# Exponential smoothing under steady drift: the gain that balances lag and noise

## Statement

A scanner's magnification error drifts by a constant amount $b\neq 0$ per lot. It is measured once per lot with white noise of standard deviation $s>0$, and an exponentially weighted controller with gain $L$ predicts it for the next lot. For $0<L<2$ the mean-square error of the prediction settles to

$$J(L)=\frac{b^2}{L^2}+\frac{L\,s^2}{2-L}.$$

The first term is the squared lag behind the drift, and the second is the measurement noise passed on by the controller. $J$ has one minimum on $0<L<2$, at the gain $L_*$ that satisfies

$$L_*^3=\frac{b^2}{s^2}\,(2-L_*)^2 .$$

For $|b|/s\to 0$ this gain and the minimum tend to

$$L_*\simeq g\equiv\left(\frac{4b^2}{s^2}\right)^{1/3},\qquad J(L_*)\simeq \tfrac34\,g\,s^2=\tfrac34\,4^{1/3}\,|b|^{2/3}s^{4/3},$$

where $\simeq$ means that the ratio of the two sides tends to 1.

## Premises and conventions

1. **Drift.** Without correction, lot $k$ would have the magnification error $m_k=m_0+bk$, with $k=0,1,2,\dots$
2. **Correction.** Before lot $k$ is exposed, the scanner subtracts the prediction $\hat m_k$. The magnification error left on the wafer is $d_k=m_k-\hat m_k$, which is also the prediction error.
3. **Measurement.** The residual of lot $k$ is read as $d_k+e_k$ before lot $k+1$ is exposed. The noise $e_k$ has zero mean and variance $s^2$, and is uncorrelated between lots.
4. **Controller.** The prediction is updated by
$$\hat m_{k+1}=\hat m_k+L\,(d_k+e_k).$$
With $y_k=\hat m_k+d_k+e_k=m_k+e_k$ this reads $\hat m_{k+1}=(1-L)\hat m_k+L\,y_k$, an exponentially weighted average of the readings $y_k$.
5. **Start.** The first prediction $\hat m_0$ is a fixed number, so $d_0$ is not random.

The error $d_k$ refers to the true magnification. The difference between the next reading and its prediction is $d_k+e_k$. Since $d_k$ depends on earlier noise alone, the mean square of this difference is larger than that of $d_k$ by $s^2$. That addition does not depend on $L$, so both criteria have the same best gain.

## Proof of the mean-square error

**Recursion.** Subtract the update from $m_{k+1}=m_k+b$:

$$d_{k+1}=m_k+b-\hat m_k-L(d_k+e_k)=q\,d_k+b-L\,e_k,\qquad q=1-L.$$

**Solution.** Repeated insertion gives, with $q^0=1$,

$$d_k=q^k d_0+b\sum_{j=0}^{k-1}q^j-L\sum_{j=0}^{k-1}q^j e_{k-1-j}.$$

**Mean.** The noise has zero mean, and the geometric sum equals $(1-q^k)/(1-q)=(1-q^k)/L$. Hence

$$\langle d_k\rangle=\frac bL+q^k\left(d_0-\frac bL\right).$$

For $0<L<2$ we have $|q|<1$, so the second term dies out and the mean tends to the lag $b/L$.

**Variance.** The noise terms are uncorrelated, so their variances add:

$$\operatorname{Var}(d_k)=L^2s^2\sum_{j=0}^{k-1}q^{2j}=L^2s^2\,\frac{1-q^{2k}}{1-q^2}.$$

Because $1-q^2=(1-q)(1+q)=L(2-L)$, this becomes

$$\operatorname{Var}(d_k)=\frac{L\,s^2}{2-L}\,(1-q^{2k})\;\longrightarrow\;\frac{L\,s^2}{2-L}.$$

**Sum.** The mean square is the squared mean plus the variance. Adding the two limits gives $J(L)$.

## Proof of the best gain

The derivative of $L/(2-L)$ is $2/(2-L)^2$. Therefore

$$J'(L)=-\frac{2b^2}{L^3}+\frac{2s^2}{(2-L)^2}=\frac{2\left[s^2L^3-b^2(2-L)^2\right]}{L^3(2-L)^2}.$$

On $0<L<2$ the denominator is positive. In the bracket, $s^2L^3$ rises and $b^2(2-L)^2$ falls, so the bracket rises strictly, from $-4b^2$ at $L=0$ to $8s^2$ at $L=2$. It has one zero $L_*$. $J$ falls below $L_*$ and rises above it, so $L_*$ is the minimum over the whole interval. Setting the bracket to zero gives the stated condition.

At $L=1$ the bracket equals $s^2-b^2$. The best gain is therefore below 1 when $|b|<s$, that is, when the drift per lot is smaller than the noise of one reading.

**Value at the minimum.** The condition gives $b^2/L_*^2=s^2L_*/(2-L_*)^2$. Inserting this in $J$,

$$J(L_*)=\frac{s^2L_*}{(2-L_*)^2}+\frac{s^2L_*}{2-L_*}=s^2\,\frac{L_*(3-L_*)}{(2-L_*)^2}.$$

The ratio of the first term to the second is $1/(2-L_*)$. At the best gain the squared lag and the noise variance are thus in the ratio $1:(2-L_*)$, which tends to $1:2$ for small gain.

## Proof of the small-drift law

Since $0<2-L_*<2$, the condition gives $L_*^3<4b^2/s^2=g^3$, so $L_*<g$. As $|b|/s\to0$, $g$ tends to zero and $L_*$ with it. Dividing the condition by $g^3$ and taking the cube root,

$$\frac{L_*}{g}=\left(1-\frac{L_*}{2}\right)^{2/3}\longrightarrow 1 .$$

This proves the cube-root law for the gain. Expanding the right side as $1-L_*/3+O(L_*^2)$ and using $L_*=g+O(g^2)$ gives the next term:

$$L_*=g-\frac{g^2}{3}+O(g^3).$$

For the minimum, divide $J(L_*)$ by $g\,s^2$:

$$\frac{J(L_*)}{g\,s^2}=\frac{L_*}{g}\,\frac{3-L_*}{(2-L_*)^2}\longrightarrow\frac34 .$$

If the controller is run at $g$ itself, with $g<2$, then $b^2=s^2g^3/4$ gives

$$J(g)=s^2\left(\frac g4+\frac g{2-g}\right),\qquad \frac{J(g)}{g\,s^2}\longrightarrow\frac14+\frac12=\frac34 .$$

Hence $J(g)/J(L_*)\to1$: in the small-drift limit the simple gain reaches the same mean-square error, to leading order, as the best gain.

## Illustration: slow lens magnification drift in an ArF scanner

Take a model ArF scanner with an assumed magnification drift of $b=$ 0.002 ppm per lot and an assumed measurement noise of $s=$ 0.1 ppm per lot, where ppm means parts per million. A magnification error $d$ displaces a point at distance $x$ from the field centre by $x\,d$ along that direction. The field edge is placed at $x=$ 13 mm.

The drift-to-noise ratio is $|b|/s=$ 0.0200. The cube-root law gives $g=$ 0.1170, its next term changes this to $g-g^2/3=$ 0.1124, and the full condition gives $L_*=$ 0.1125.

The table lists the settled lag $x\,b/L$, the noise part $x\,s\sqrt{L/(2-L)}$ and the root-mean-square displacement $x\sqrt{J(L)}$ at the field edge.

| Gain | $L$ | Lag (nm) | Noise (nm) | Root mean square (nm) |
|---|---|---|---|---|
| $L_*/4$ | 0.02813 | 0.9242 | 0.1553 | 0.9371 |
| $L_*$ | 0.1125 | 0.2310 | 0.3174 | 0.3926 |
| $g$ | 0.1170 | 0.2223 | 0.3240 | 0.3929 |
| $4L_*$ | 0.4501 | 0.05776 | 0.7006 | 0.7030 |

At the low gain the lag exceeds the noise part, and at the high gain the noise part exceeds the lag. Both gains give a larger root-mean-square displacement than $L_*$.

The fall of $J$ below $L_*$ and its rise above it, found in the proof of the best gain, appear in the plot of the settled root-mean-square displacement and its two parts against $L$, with $b=$ 0.002 ppm per lot, $s=$ 0.1 ppm and $x=$ 13 mm held fixed. The root-mean-square curve follows the lag at low gain and the noise part at high gain. Its minimum lies slightly above the gain at which the two parts are equal, because at $L_*$ the squared lag is smaller than the noise variance by the factor $1/(2-L_*)$.

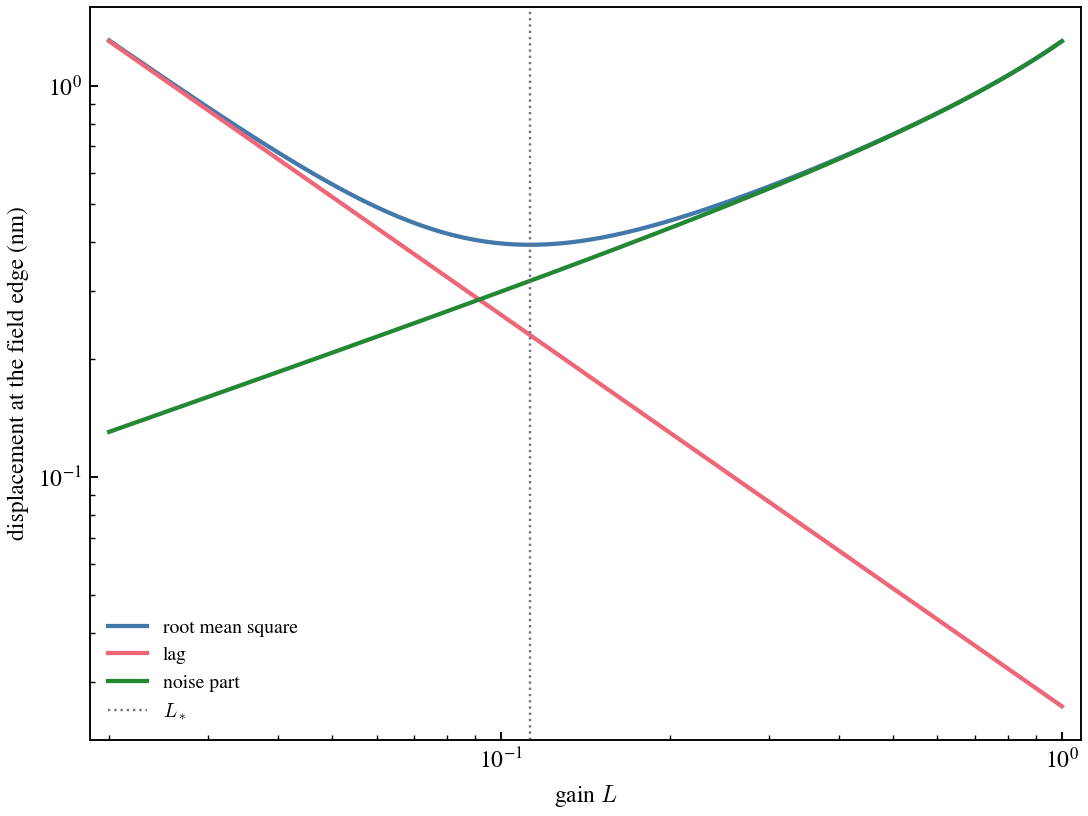

The initial offset of the mean from its settled value shrinks by the factor $(1-L)^k$. At $L_*$ this factor is 0.00844 after 40 lots. For this model scanner the best gain leaves a settled root-mean-square magnification displacement of 0.393 nm at the field edge.